Dear colleague,

The energy losses you measure by resonant inelastic X-ray scattering on a periodic stack of doped two-dimensional semiconductor channels can be compared with the plasmon law

$$\omega^2(q,q_z)=\frac{ne^2q}{2\varepsilon_0\varepsilon m}\,S,\qquad S=\frac{\sinh qd}{\cosh qd-\cos q_zd}. \tag{1}$$

Here $n$ is the electron density per area of one plane, $d$ the spacing, $m$ the in-plane mass and $\varepsilon$ the constant background permittivity. The momentum transfer is $\hbar q$ along the planes and $\hbar q_z$ across them. I use SI units with $e>0$; in Gaussian units the prefactor reads $2\pi ne^2q/(\varepsilon m)$.

With $\omega_p^2=ne^2/(\varepsilon_0\varepsilon md)$, equation (1) has two limits for $q\to0$:

$$\omega\to\omega_p\quad(q_z=0),\qquad \omega\to\frac{\omega_p\,qd}{2|\sin(q_zd/2)|}\quad(q_zd\neq 2\pi\times\text{integer}). \tag{2}$$

The first mode is optical, the second acoustic. Hopping between neighbouring planes with amplitude $t$ gives the second mode a gap, which both routes below deliver along with (1).

## The model

The planes lie at $z=ld$, with $l$ an integer, and have no thickness. An electron has the energy

$$\varepsilon_{\mathbf k}=\frac{\hbar^2k^2}{2m}-2t\cos\kappa,\qquad \kappa=k_zd,$$

where $k$ is the in-plane wavenumber. There are two spin states and one valley, so each plane has $N_0=m/(\pi\hbar^2)$ states per area and energy. The temperature is zero, and the Fermi level $\mu$ lies above $2t$. At a given $\kappa$ the occupied density is then $N_0(\mu+2t\cos\kappa)$. Its average over $\kappa$ gives $n=N_0\mu$.

I write $\theta=q_zd$ and $s=\sin(\theta/2)$. Perturbations vary as $e^{i(\mathbf q\cdot\mathbf r+\theta l-\omega t')}$, with $t'$ the time. Retardation and damping are left out of the model.

## First route: random-phase approximation and a lattice sum

**Interaction.** Poisson's equation for a sheet of charge with in-plane wavenumber $q$ gives a potential that decays as $e^{-q|z|}$. Two electrons in planes $l$ apart therefore interact through

$$V_l=\frac{e^2}{2\varepsilon_0\varepsilon q}\,e^{-qd|l|}.$$

A density wave with phase $\theta$ per plane feels the sum of these terms. Set $w=e^{-qd+i\theta}$, for which $|w|<1$. The geometric series gives

$$\sum_{l=-\infty}^{\infty}e^{-qd|l|}e^{-i\theta l}
=\mathrm{Re}\,\frac{1+w}{1-w}
=\frac{1-e^{-2qd}}{1-2e^{-qd}\cos\theta+e^{-2qd}}.$$

Multiplying numerator and denominator by $e^{qd}/2$ turns the last fraction into $S$. Hence

$$V(q,q_z)=\frac{e^2}{2\varepsilon_0\varepsilon q}\,S. \tag{3}$$

**Response.** In the random-phase approximation the electrons respond as independent particles to the total potential energy $U$, so that $\delta n=\Pi U$. First-order perturbation theory gives, per area of one plane,

$$\Pi=\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf Q}}{\hbar\omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf Q}},\qquad \mathbf Q=(\mathbf q,q_z),$$

where $f$ is the occupation, and the sum includes spin and the average over $\kappa$. Shifting $\mathbf k$ in the second term yields

$$\Pi=\sum_{\mathbf k}f_{\mathbf k}\left[\frac1{\hbar\omega-a}-\frac1{\hbar\omega-b}\right],\quad a=\varepsilon_{\mathbf k+\mathbf Q}-\varepsilon_{\mathbf k},\quad b=\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf Q}.$$

Now take $|a|,|b|\ll\hbar\omega$ and expand. The leading term contains $a-b$. The next contains $a^2-b^2$ and vanishes in the sum, because reversing $\mathbf k$ exchanges $a^2$ and $b^2$. For the band of the model,

$$a-b=\varepsilon_{\mathbf k+\mathbf Q}+\varepsilon_{\mathbf k-\mathbf Q}-2\varepsilon_{\mathbf k}
=\frac{\hbar^2q^2}{m}+8ts^2\cos\kappa.$$

The occupied states give the sum

$$\sum_{\mathbf k}f_{\mathbf k}\cos\kappa=N_0\left\langle\cos\kappa\,(\mu+2t\cos\kappa)\right\rangle_\kappa=N_0t.$$

To leading order, therefore,

$$\Pi=\frac1{\omega^2}\left[\frac{nq^2}{m}+\frac{8N_0t^2s^2}{\hbar^2}\right]. \tag{4}$$

**Mode.** A free oscillation has no external potential, so $U=V\delta n$. Together with $\delta n=\Pi U$ this requires $1=V\Pi$, and (3) and (4) give

$$\omega^2=\frac{e^2S}{2\varepsilon_0\varepsilon q}\left[\frac{nq^2}{m}+\frac{8N_0t^2s^2}{\hbar^2}\right]. \tag{5}$$

At $t=0$ this is equation (1).

## Second route: equations of motion and Bloch's theorem

This route starts from fields and currents. It uses no perturbation theory for the density and no sum over distant planes.

**Field between planes.** Let $U_l$ be the potential energy of an electron in plane $l$. Between planes there is no induced charge, so $U''=q^2U$, with primes for derivatives in $z$. With $\zeta=z-ld$ and $0\le\zeta\le d$, the solution that takes the right values at both ends is

$$U=\frac{U_l\sinh q(d-\zeta)+U_{l+1}\sinh q\zeta}{\sinh qd}.$$

Gauss's law fixes the jump of slope across a plane. The electron charge enters once in the charge density and once in the potential energy, so the jump is $-e^2\delta n_l/(\varepsilon_0\varepsilon)$. Subtracting the slope below plane $l$ from the slope above it gives

$$\frac{q\,(U_{l+1}+U_{l-1}-2U_l\cosh qd)}{\sinh qd}=-\frac{e^2}{\varepsilon_0\varepsilon}\,\delta n_l. \tag{6}$$

**Motion in the plane.** Newton's law for the mean velocity is $m\dot{\mathbf v}=-\nabla U$. With linearised continuity, the in-plane flow contributes

$$\delta\ddot n_l=\frac nm\nabla^2U_l=-\frac{nq^2}{m}U_l.$$

**Motion between planes.** A change of phase of the electron states in each plane removes $U_l$ from the Hamiltonian. The potential then appears as a phase $\alpha_l$ on the hopping amplitude between planes $l$ and $l+1$, with $\hbar\dot\alpha_l=U_l-U_{l+1}$.

Suppose that the electron state stays frozen during an oscillation. The hopping energy per area of this bond is then $-2tB\cos\alpha_l$, where $B$ is the equilibrium average of $\cos\kappa$ times the density. The occupation stated in the model gives $B=N_0t$.

Let $I_l$ be the particle current per area from plane $l$ to $l+1$. Each electron that crosses gives up the potential energy $U_l-U_{l+1}$, and the hopping energy takes it up:

$$I_l\,(U_l-U_{l+1})=2tB\sin\alpha_l\,\dot\alpha_l
\quad\Longrightarrow\quad I_l=\frac{2tB}{\hbar}\sin\alpha_l.$$

For small $\alpha_l$ the current obeys

$$\dot I_l=\frac{2N_0t^2}{\hbar^2}\,(U_l-U_{l+1}).$$

The density in plane $l$ changes at the rate $I_{l-1}-I_l$. Hopping therefore contributes

$$\delta\ddot n_l=\frac{2N_0t^2}{\hbar^2}\,(U_{l+1}+U_{l-1}-2U_l).$$

**Mode.** The stack is periodic, so Bloch's theorem allows $U_{l\pm1}=e^{\pm i\theta}U_l$. Then $U_{l+1}+U_{l-1}-2U_l=-4s^2U_l$. Adding both contributions and replacing two time derivatives by $-\omega^2$ gives

$$\omega^2\delta n_l=\left[\frac{nq^2}{m}+\frac{8N_0t^2s^2}{\hbar^2}\right]U_l.$$

Equation (6) becomes

$$\frac{2q(\cosh qd-\cos\theta)}{\sinh qd}\,U_l=\frac{e^2}{\varepsilon_0\varepsilon}\,\delta n_l.$$

Eliminating $\delta n_l$ reproduces (5), and with $t=0$ it reproduces (1).

## Optical mode, acoustic mode and gap

At $\theta=0$ one has $S=\coth(qd/2)$, which tends to $2/(qd)$. Equation (1) then gives $\omega\to\omega_p$. Hopping leaves this case unchanged, because $s=0$.

At fixed $s\neq0$ the denominator of $S$ tends to $1-\cos\theta=2s^2$, so $S\to qd/(2s^2)$. With $t=0$ this gives the acoustic law in (2). It requires $qd\ll1$ and also $(qd)^2\ll4s^2$, so that $\cosh qd-1$ is small beside $2s^2$.

With hopping, the factor $s^2$ in (5) cancels that in $S$. Introduce the effective Bohr radius $a_B=4\pi\varepsilon_0\varepsilon\hbar^2/(me^2)$. The mode then ends at

$$\hbar\omega_g=t\sqrt{\frac{8d}{a_B}}\qquad(q\to0,\ s\neq0). \tag{7}$$

To this order the gap depends neither on $q_z$ nor on the density. If you extrapolate your loss energies at fixed $s\ne0$ to $q=0$ and find $E_g$, the model returns $t=E_g\sqrt{a_B/(8d)}$.

## A worked point for your spectrometer

Take a model stack with assumed values $d=$ 8 nm, $n=$ 4 × 10¹³ cm$^{-2}$, $m=$ 0.5 electron masses, $\varepsilon=$ 8 and $t=$ 1 meV. They give $\hbar\omega_p=$ 131 meV, $a_B=$ 0.847 nm and a gap of 8.69 meV.

Let the photon energy be 500 eV, and choose $q=$ 0.05 nm$^{-1}$ and $q_z=5\pi/d$. I use vacuum wavevectors and equal lengths for the incoming and outgoing ones. With photon wavenumber $k_X$, the angle between the two beam directions is

$$\Theta=2\arcsin\frac{\sqrt{q^2+q_z^2}}{2k_X},$$

which equals 45.6 degrees. The momentum transfer is tilted from the stack normal by $\arctan(q/q_z)$, or 1.46 degrees. Since (5) has the period $2\pi/d$ in $q_z$, this setting probes the same mode as $q_z=\pi/d$, where neighbouring planes oscillate in antiphase.

The table lists loss energies in meV at the chosen $q$. The third column is the limiting form (2).

| $q_zd$ | Equation (1), $t=0$ | Limit (2), $t=0$ | Equation (5), with hopping |
|---|---:|---:|---:|
| $0$ | 132 | 131 | 132 |
| $\pi/4$ | 61.5 | 68.6 | 62.0 |
| $\pi/2$ | 36.2 | 37.1 | 37.2 |
| $5\pi$ | 26.1 | 26.3 | 27.5 |

At $q_zd=\pi/4$ the limiting form lies more than a tenth above equation (1). There $(qd)^2$ is 0.16, against $4s^2=$ 0.59, so the second condition for the acoustic law is poorly met. A fit at small $q_z$ should therefore use (1) or (5).

With hopping, the curves for $q_zd=\pi/4$ and $5\pi$ meet at the gap of 8.69 meV as $q\to0$, whereas their counterparts at $t=0$ fall to zero and the optical mode stays near $\hbar\omega_p$. The figure shows the loss energies from (1) and (5) against $q$ at fixed $q_zd$, for the model stack with $d=$ 8 nm, $n=$ 4 × 10¹³ cm$^{-2}$, $m=$ 0.5 electron masses and $\varepsilon=$ 8; the hopping curves have $t=$ 1 meV.

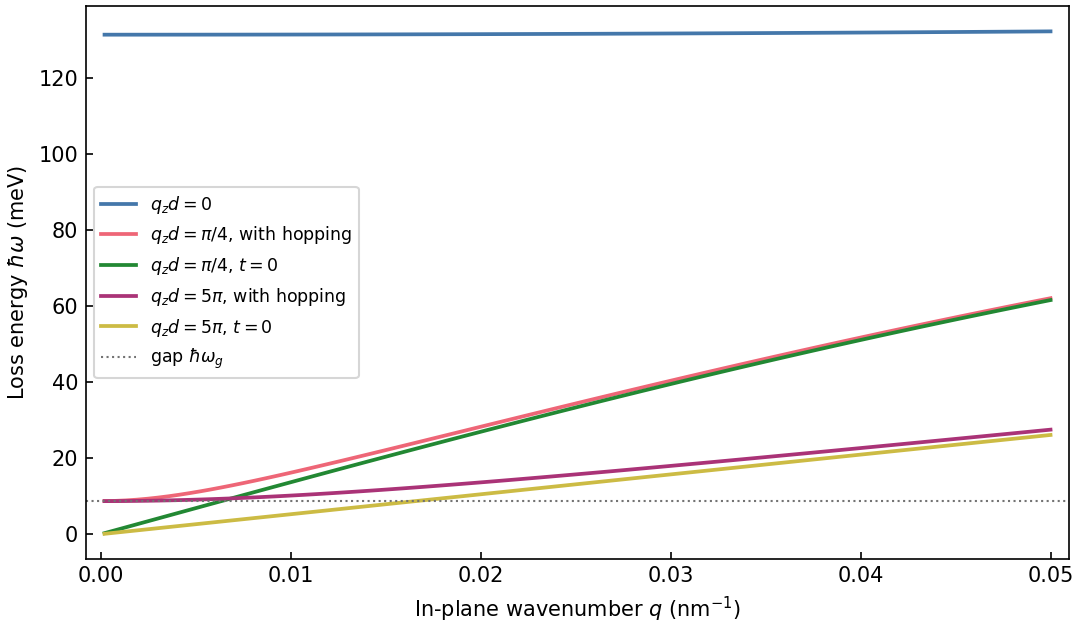

## What each route assumes

**Both routes** take an infinite periodic stack of thin planes, a constant $\varepsilon$, no damping and an instantaneous Coulomb field. The last premise asks for $q\gg\sqrt\varepsilon\,\omega/c$. In the table $\sqrt\varepsilon\,\omega/c$ stays below one twentieth of $q$. For the comparison with your spectra I also assume that the charge-loss peak sits at the plasmon frequency.

**The first route** assumes the random-phase approximation: each electron feels the mean potential and otherwise moves independently. It further assumes that $\hbar\omega$ is large beside the single-particle energies $a$ and $b$.

This second assumption can be removed in two limits, both with $q\to0$ at fixed $s\neq0$. One is the acoustic mode at $t=0$; the other is the gap at $t\neq0$. Let $\Delta=\varepsilon_{\mathbf k+\mathbf Q}-\varepsilon_{\mathbf k}$. For the acoustic mode the electrons at the Fermi level have $\Delta=\hbar v_Fq\cos\beta$, with $v_F$ the Fermi velocity and $\beta$ the angle between $\mathbf k$ and $\mathbf q$. For the gap, $\Delta=4ts\sin(\kappa+\theta/2)$. In both cases the difference of occupations contributes $N_0\Delta$, and averaging over the angle gives

$$\Pi=N_0\left\langle\frac{\Delta}{\hbar\omega-\Delta}\right\rangle
=N_0\left[\frac{\hbar\omega}{\sqrt{(\hbar\omega)^2-A^2}}-1\right],$$

where $A$ is $\hbar v_Fq$ or $4t|s|$ respectively, and $\hbar\omega>A$. In this limit $N_0V=1/u$ with $u=a_Bs^2/d$. The condition $1=V\Pi$ has the solution

$$(\hbar\omega)^2=A^2\,\frac{(1+u)^2}{u(2+u)}. \tag{8}$$

For $u\ll1$ this becomes $A^2/(2u)$, which is the acoustic law in one case and the gap (7) in the other. The premise of high frequency thus amounts to $d\gg a_Bs^2$. The ratio of the energy in (8) to its leading form is $(1+u)/\sqrt{1+u/2}$. For the model stack at $s^2=1$, the full expression raises both the acoustic velocity and the gap by 7.8 percent. Since $u(2+u)=(1+u)^2-1$, the mode lies above $A$ for every $u>0$.

**The second route** assumes that the electrons in a plane share one velocity driven by the mean field, with no pressure term. For the in-plane motion it needs neither a Fermi level nor a quantum response function. For the hopping current it needs the equilibrium value $B=N_0t$ and a state that stays frozen over a period. These premises leave out the corrections that (8) contains.

Bloch's theorem enters the second route at its last step, and (6) requires equal spacings but not equal densities. At $t=0$ you can therefore give every plane its own density in Newton's law, keep (6), and solve the coupled linear equations for a stack with uneven doping.